\section*{Quaternion block diagonalisation of time-even matrices}

Time-reversal symmetry turns a $2n\times 2n$ complex Hermitian eigenvalue problem into an $n\times n$ quaternion Hermitian one. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises}

\textbf{P1.} The time-reversal operator $K$ acts on one-electron spinors. It is antilinear, $K(z\phi)=z^*K\phi$ for complex $z$, and obeys
\begin{equation}\label{eq:K}
\langle K\phi|K\chi\rangle=\langle\chi|\phi\rangle,\qquad K^2=-1 .
\end{equation}
Scalar products are antilinear in their first argument. For two-component spinors we take $K=-i\sigma_yK_0$, with $\sigma_y$ the Pauli matrix and $K_0$ complex conjugation in the position representation, so that the spin functions obey $K\alpha=\beta$ and $K\beta=-\alpha$. For four-component spinors the same operator acts on the upper and on the lower pair of components.

\textbf{P2.} The operator $\hat h$ is Hermitian and time-even: $K\hat h=\hat hK$.

\textbf{P3.} The matrix of $\hat h$ is formed in an orthonormal basis of a finite-dimensional space that $K$ maps into itself.

We call $\bar\phi=K\phi$ the Kramers partner of $\phi$. A star denotes conjugation of each entry, $T$ transposition, a dagger both together, and $I$ a unit matrix.

\subsection*{2. Kramers pairs}

\textbf{Predict.} Can $\bar\phi$ be a multiple of a nonzero $\phi$? Evaluate their overlap.

Equation~\eqref{eq:K}, applied to the spinors $K\phi$ and $\phi$, gives
\begin{equation}
\langle\phi|K\phi\rangle=\langle K^2\phi|K\phi\rangle=-\langle\phi|K\phi\rangle=0 .
\end{equation}
The partners are therefore orthogonal, and by Eq.~\eqref{eq:K} they have the same norm. If $\chi$ is orthogonal to both, so is $\bar\chi$, because $\langle\bar\phi|\bar\chi\rangle=\langle\chi|\phi\rangle=0$ and $\langle\phi|\bar\chi\rangle=-\langle\chi|\bar\phi\rangle=0$. We can thus remove one pair after another until the space is exhausted. This proves the \emph{pairing lemma}: a finite-dimensional space that $K$ maps into itself has even dimension and an orthonormal basis of Kramers pairs. We order this basis as $\phi_1,\dots,\phi_n,\bar\phi_1,\dots,\bar\phi_n$.

\subsection*{3. The block structure}

Define two $n\times n$ complex matrices,
\begin{equation}
A_{\mu\nu}=\langle\phi_\mu|\hat h|\phi_\nu\rangle,\qquad
B_{\mu\nu}=\langle\phi_\mu|\hat h|\bar\phi_\nu\rangle .
\end{equation}

\textbf{Predict.} Express the two remaining blocks through $A$ and $B$. Which one acquires a minus sign?

Move $K$ through $\hat h$ by P2, use $\phi_\nu=-K\bar\phi_\nu$ in the second line, and apply Eq.~\eqref{eq:K}:
\begin{align}
\langle\bar\phi_\mu|\hat h|\bar\phi_\nu\rangle&=\langle K\phi_\mu|K\hat h\phi_\nu\rangle=A_{\mu\nu}^*,\\
\langle\bar\phi_\mu|\hat h|\phi_\nu\rangle&=-\langle K\phi_\mu|K\hat h\bar\phi_\nu\rangle=-B_{\mu\nu}^* .
\end{align}
The minus sign comes from $K^2=-1$. The matrix of a time-even operator is therefore
\begin{equation}\label{eq:H}
H=\begin{pmatrix}A&B\\-B^*&A^*\end{pmatrix}.
\end{equation}
Hermiticity has not yet been used. It adds $A^\dagger=A$ and $B^\dagger=-B^*$, that is, $B^T=-B$. With real and imaginary parts $A=A_R+iA_I$ and $B=B_R+iB_I$, the matrix $A_R$ is symmetric, while $A_I$, $B_R$ and $B_I$ are antisymmetric.

\subsection*{4. Quaternions}

A quaternion is $q=q_0+q_1i+q_2j+q_3k$ with real coefficients and the associative multiplication fixed by
\begin{equation}
i^2=j^2=k^2=-1,\quad ij=-ji=k,\quad jk=-kj=i,\quad ki=-ik=j .
\end{equation}
We identify the quaternion $i$ with the complex imaginary unit. The conjugate $q^*$ reverses the signs of $i$, $j$ and $k$. It obeys $(pq)^*=q^*p^*$ and $q^*q=qq^*=|q|^2$, the sum of the four squared coefficients.

\textbf{Predict.} What happens to a complex number $z$ when $j$ is moved past it?

Since $j$ commutes with real numbers and anticommutes with $i$,
\begin{equation}\label{eq:jz}
jz=z^*j,\qquad (zj)^*=-jz^*=-zj .
\end{equation}
Moving $j$ past a complex matrix thus conjugates it, and $j^2=-1$ supplies a minus sign. These are the two operations that relate the lower blocks of Eq.~\eqref{eq:H} to the upper ones.

\subsection*{5. The transformation}

Introduce
\begin{equation}
U=\frac1{\sqrt2}\begin{pmatrix}I&jI\\jI&I\end{pmatrix},\qquad
U^\dagger=\frac1{\sqrt2}\begin{pmatrix}I&-jI\\-jI&I\end{pmatrix}.
\end{equation}
In both $U^\dagger U$ and $UU^\dagger$ the diagonal blocks are $(1-j^2)I/2=I$ and the others are $(j-j)I/2=0$, so $U$ is unitary. Keeping the order of all factors,
\begin{equation}\label{eq:HU}
HU=\frac1{\sqrt2}\begin{pmatrix}A+Bj&Aj+B\\A^*j-B^*&A^*-B^*j\end{pmatrix}.
\end{equation}

\textbf{Predict.} Call the diagonal blocks inside this bracket $Q=A+Bj$ and $Q'=A^*-B^*j$. How are the other two blocks related to them?

Equation~\eqref{eq:jz} gives $jQ=A^*j+B^*j^2=A^*j-B^*$ and $jQ'=Aj-Bj^2=Aj+B$. Equation~\eqref{eq:HU} becomes
\begin{equation}
HU=\frac1{\sqrt2}\begin{pmatrix}Q&jQ'\\jQ&Q'\end{pmatrix}
=U\begin{pmatrix}Q&0\\0&Q'\end{pmatrix}.
\end{equation}
To compare the two blocks, expand them with $ij=k$:
\begin{align}
Q&=A_R+iA_I+jB_R+kB_I,\label{eq:Q}\\
Q'&=A_R-iA_I-jB_R+kB_I .
\end{align}

\textbf{Predict.} Which map $q\mapsto w^{-1}qw$ keeps $1$ and $k$ but reverses $i$ and $j$?

The unit $w=k$ does so, since it commutes with $1$ and $k$ and anticommutes with $i$ and $j$. With $k^{-1}=-k$ we have $Q'=-kQk$, and hence
\begin{equation}\label{eq:main}
\boxed{\;U^\dagger HU=\begin{pmatrix}Q&0\\0&-kQk\end{pmatrix},\qquad Q=A+Bj\;}
\end{equation}
The transformation is independent of $A$ and $B$, and its lower block is unitarily equivalent to its upper block.

\subsection*{6. The quaternion eigenvalue problem}

Equation~\eqref{eq:jz} and the symmetries of $A$ and $B$ give
\begin{equation}
(Q_{\nu\mu})^*=A_{\nu\mu}^*-B_{\nu\mu}j=A_{\mu\nu}+B_{\mu\nu}j=Q_{\mu\nu},
\end{equation}
so $Q^\dagger=Q$. Because quaternions do not commute, the side on which an eigenvalue stands needs a convention. We put it on the right: $Qc=cE$, with $c$ a nonzero quaternion column.

\textbf{Predict.} Can $E$ have an $i$, $j$ or $k$ component?

Multiplication from the left by $c^\dagger$ gives $c^\dagger Qc=(c^\dagger c)E$. The left side equals its own conjugate and is therefore real. The factor $c^\dagger c=\sum_\mu|c_\mu|^2$ is real and positive. Hence $E$ is real.

To connect the two problems, write a spinor as $\sum_\mu(a_\mu\phi_\mu+b_\mu\bar\phi_\mu)$ and collect its coefficients in a complex column $x$. The upper half of $\sqrt2\,U^\dagger x$ defines a quaternion column:
\begin{equation}\label{eq:c}
x=\begin{pmatrix}a\\b\end{pmatrix}\quad\longmapsto\quad c(x)=a-jb=a-b^*j .
\end{equation}
Each quaternion column has one such decomposition, so the map is one-to-one and onto. Multiplying Eq.~\eqref{eq:main} from the right by $U^\dagger x$ and reading the upper half gives $c(Hx)=Q\,c(x)$. For real $E$ we also have $c(Ex)=c(x)E$. Therefore
\begin{equation}\label{eq:equiv}
Hx=Ex\quad\Longleftrightarrow\quad Qc=cE .
\end{equation}
The matrices $H$ and $Q$ have the same set of eigenvalues, and Eq.~\eqref{eq:c} recovers the complex eigenvectors from the quaternion ones.

\subsection*{7. Degeneracy and the determinant}

\textbf{Predict.} What does time reversal do to $c$?

Antilinearity and $K\bar\phi_\mu=-\phi_\mu$ give the coefficients of the partner spinor:
\begin{equation}
\bar x=\begin{pmatrix}-b^*\\a^*\end{pmatrix},\qquad
c(\bar x)=-b^*-aj=-c(x)\,j .
\end{equation}
Time reversal is multiplication from the right by $-j$. A real $E$ commutes with $j$, so $Qc=cE$ implies $Q(-cj)=(-cj)E$. By Eq.~\eqref{eq:equiv}, $\bar x$ is an eigenvector of $H$ with the same eigenvalue as $x$.

\textbf{Predict.} What does this imply for the characteristic polynomial of $H$?

Each eigenspace of $H$ is mapped into itself by time reversal, so the pairing lemma applies to it. By the spectral theorem for Hermitian matrices, $H$ then has an orthonormal eigenbasis of $n$ pairs $x_m,\bar x_m$ with eigenvalues $E_m$, which need not be distinct. Each pair contributes two equal factors:
\begin{equation}\label{eq:det}
\det(H-EI)=\Bigl[\,\prod_{m=1}^n(E_m-E)\Bigr]^2 .
\end{equation}
The determinant is the square of a real polynomial of degree $n$.

One member of each pair suffices to diagonalise $Q$. For two columns $x$ and $x'$, Eq.~\eqref{eq:jz} gives
\begin{equation}
c(x)^\dagger c(x')=(a^\dagger+b^\dagger j)(a'-jb')=x^\dagger x'+(x^\dagger\bar x')\,j .
\end{equation}
For $x=x_m$ and $x'=x_{m'}$ the first term is $\delta_{mm'}$ and the second vanishes. The $n\times n$ matrix $C$ with columns $c(x_m)$ thus satisfies $C^\dagger C=I$ and $C^\dagger QC=\operatorname{diag}(E_1,\dots,E_n)$.

\subsection*{8. Storage and multiplication}

Products can be formed in quaternion form, because
\begin{equation}
(A_1+B_1j)(A_2+B_2j)=(A_1A_2-B_1B_2^*)+(A_1B_2+B_1A_2^*)\,j ,
\end{equation}
and the two brackets on the right are the upper blocks of the product of two matrices of the form \eqref{eq:H}.

\textbf{Predict.} Halving the dimension divides the number of entries by 4 and the number of products of entries by 8. What remains of these gains in real arithmetic?

A complex entry holds 2 real numbers and a quaternion entry holds 4. Full storage falls from $2(2n)^2=8n^2$ to $4n^2$ real numbers, which is one half. If Hermiticity is used on both sides, a general complex Hermitian matrix needs $4n^2$ real numbers, whereas the one symmetric and three antisymmetric matrices of Eq.~\eqref{eq:Q} need
\begin{equation}
\frac{n(n+1)}2+3\,\frac{n(n-1)}2=2n^2-n .
\end{equation}
This ratio is $1/2-1/(4n)$ and tends to one half for large $n$.

For multiplication we count the row-times-column rule on full matrices, with 4 real multiplications per complex product and 16 per quaternion product. The count falls from $4(2n)^3=32n^3$ to $16n^3$, again one half. These counts and Eqs.~\eqref{eq:main}, \eqref{eq:equiv} and \eqref{eq:det} hold under P1--P3 in the Kramers-paired basis.

\subsection*{9. Illustration: $p_{1/2}$ and $p_{3/2}$ mixing in a model of TlH}

The model keeps one $p$ shell on thallium, with a common radial function and orbitals $p_0,p_{\pm1}$ quantised along the bond axis $z$. Condon--Shortley phases give $K_0p_m=(-1)^mp_{-m}$. The hydrogen atom is represented by a lowering of the orbital $p_0$:
\begin{equation}
\hat h=\zeta\,\boldsymbol\ell\cdot\mathbf s-\Delta\,|p_0\rangle\langle p_0| .
\end{equation}
Angular momenta are in units of $\hbar$, and energies are measured from the unperturbed shell. We assume $\zeta=0.6$ eV and $\Delta=1.0$ eV, so the numbers below belong to the model. P2 holds because $K$ reverses both $\boldsymbol\ell$ and $\mathbf s$, and the projector is real and independent of spin.

With $\mathbf J=\boldsymbol\ell+\mathbf s$, the operator $\boldsymbol\ell\cdot\mathbf s$ has the eigenvalues $[J(J+1)-11/4]/2$, namely $-1$ for $J=1/2$ and $1/2$ for $J=3/2$. Since $\hat h$ conserves $J_z$, the states with $J_z=\pm3/2$ decouple. Two Kramers pairs remain, generated by the $p_{1/2}$ and $p_{3/2}$ spinors with $J_z=1/2$:
\begin{equation}
\chi_1=-\sqrt{\tfrac13}\,p_0\alpha+\sqrt{\tfrac23}\,p_1\beta,\qquad
\chi_2=\sqrt{\tfrac23}\,p_0\alpha+\sqrt{\tfrac13}\,p_1\beta .
\end{equation}
Their $p_0$ coefficients fix the projector's contribution to the diagonal elements $\varepsilon_1,\varepsilon_2$ and to the coupling $t=\langle\chi_1|\hat h|\chi_2\rangle$:
\begin{equation}
\varepsilon_1=-\zeta-\frac\Delta3,\qquad
\varepsilon_2=\frac\zeta2-\frac{2\Delta}3,\qquad
t=\frac{\sqrt2}{3}\Delta .
\end{equation}
Elements between a $\chi$ and a $\bar\chi$ vanish because their $J_z$ differ. To bring all four quaternion components into play, rotate the $p_{1/2}$ pair: take $\phi_1=u\chi_1+v\bar\chi_1$ and $\phi_2=\chi_2$, with the chosen coefficients $u=(2-4i)/9$ and $v=(5-6i)/9$, for which $|u|^2+|v|^2=1$. Then $A_{12}=tu^*$ and $B_{12}=tv^*$, so that
\begin{equation}\label{eq:model}
H=\begin{pmatrix}
\varepsilon_1&tu^*&0&tv^*\\
tu&\varepsilon_2&-tv^*&0\\
0&-tv&\varepsilon_1&tu\\
tv&0&tu^*&\varepsilon_2
\end{pmatrix},\qquad
Q=\begin{pmatrix}\varepsilon_1&t\omega\\t\omega^*&\varepsilon_2\end{pmatrix},
\end{equation}
where $\omega=u^*+v^*j=(2+4i+5j+6k)/9$ and $|\omega|=1$.

\textbf{Predict.} Will the energies depend on $\omega$?

The two rows of $Qc=cE$ are
\begin{equation}
(\varepsilon_1-E)c_1+t\omega c_2=0,\qquad t\omega^*c_1+(\varepsilon_2-E)c_2=0 .
\end{equation}
Multiply the first from the left by $t\omega^*$ and eliminate $t\omega^*c_1$ with the second. As $c_2=0$ would force $c_1=0$, this leaves $(\varepsilon_1-E)(\varepsilon_2-E)-t^2=0$, from which $\omega$ has dropped out. The roots are
\begin{equation}
E_\pm=-\frac\zeta4-\frac\Delta2\pm\frac12\sqrt{\frac94\zeta^2-\zeta\Delta+\Delta^2}.
\end{equation}
The first row gives the normalised lower eigenvector $c_1=\cos\theta$, $c_2=-\omega^*\sin\theta$, with $\tan\theta=(\varepsilon_1-E_-)/t$. Since $\omega^*=u-jv$, Eq.~\eqref{eq:c} translates it into $x=(\cos\theta,\,-u\sin\theta,\,0,\,-v\sin\theta)^T$. Using $t^2=(\varepsilon_1-E_-)(\varepsilon_2-E_-)$ and $\varepsilon_1+\varepsilon_2=E_++E_-$, its $p_{3/2}$ weight is
\begin{equation}
\sin^2\theta=\frac{(\varepsilon_1-E_-)^2}{(\varepsilon_1-E_-)^2+t^2}=\frac{\varepsilon_1-E_-}{E_+-E_-}.
\end{equation}

The assumed parameters give $\varepsilon_1=-0.933$ eV, $\varepsilon_2=-0.367$ eV and $t=0.471$ eV. The quaternion problem yields $E_-=-1.200$ eV and $E_+=-0.100$ eV, and the lower level has a $p_{3/2}$ weight of $0.242$.

The coupling $t$ keeps the levels $E_\pm$ apart even where the diagonal elements $\varepsilon_1$ and $\varepsilon_2$ cross, as the plot of all four energies against $\Delta$ at fixed $\zeta=0.6$ eV shows. The levels start at $\Delta=0$ from the atomic values $-\zeta$ for $p_{1/2}$ and $\zeta/2$ for $p_{3/2}$, and they move away from the diagonal elements as $t$ grows with $\Delta$. At the crossing, $\Delta=9\zeta/2=2.7$ eV, each level is an equal mixture; the assumed $\Delta$ lies below this value, so the lower level is still mainly $p_{1/2}$.

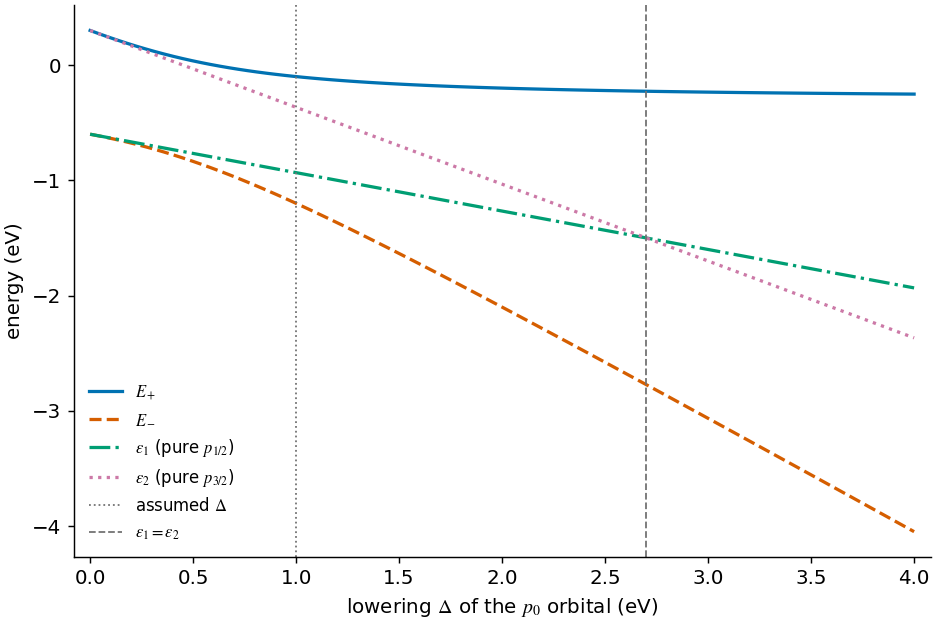

\textbf{Predict.} List the four eigenvalues of the complex matrix in Eq.~\eqref{eq:model}, and write down its characteristic polynomial.

Direct diagonalisation gives $-1.200$, $-1.200$, $-0.100$ and $-0.100$ eV: each quaternion eigenvalue appears twice. With energies in eV, Eq.~\eqref{eq:det} reads
\begin{equation}
\det(H-EI)=\bigl[(\varepsilon_1-E)(\varepsilon_2-E)-t^2\bigr]^2
=\bigl(E^2+1.300\,E+0.120\bigr)^2 .
\end{equation}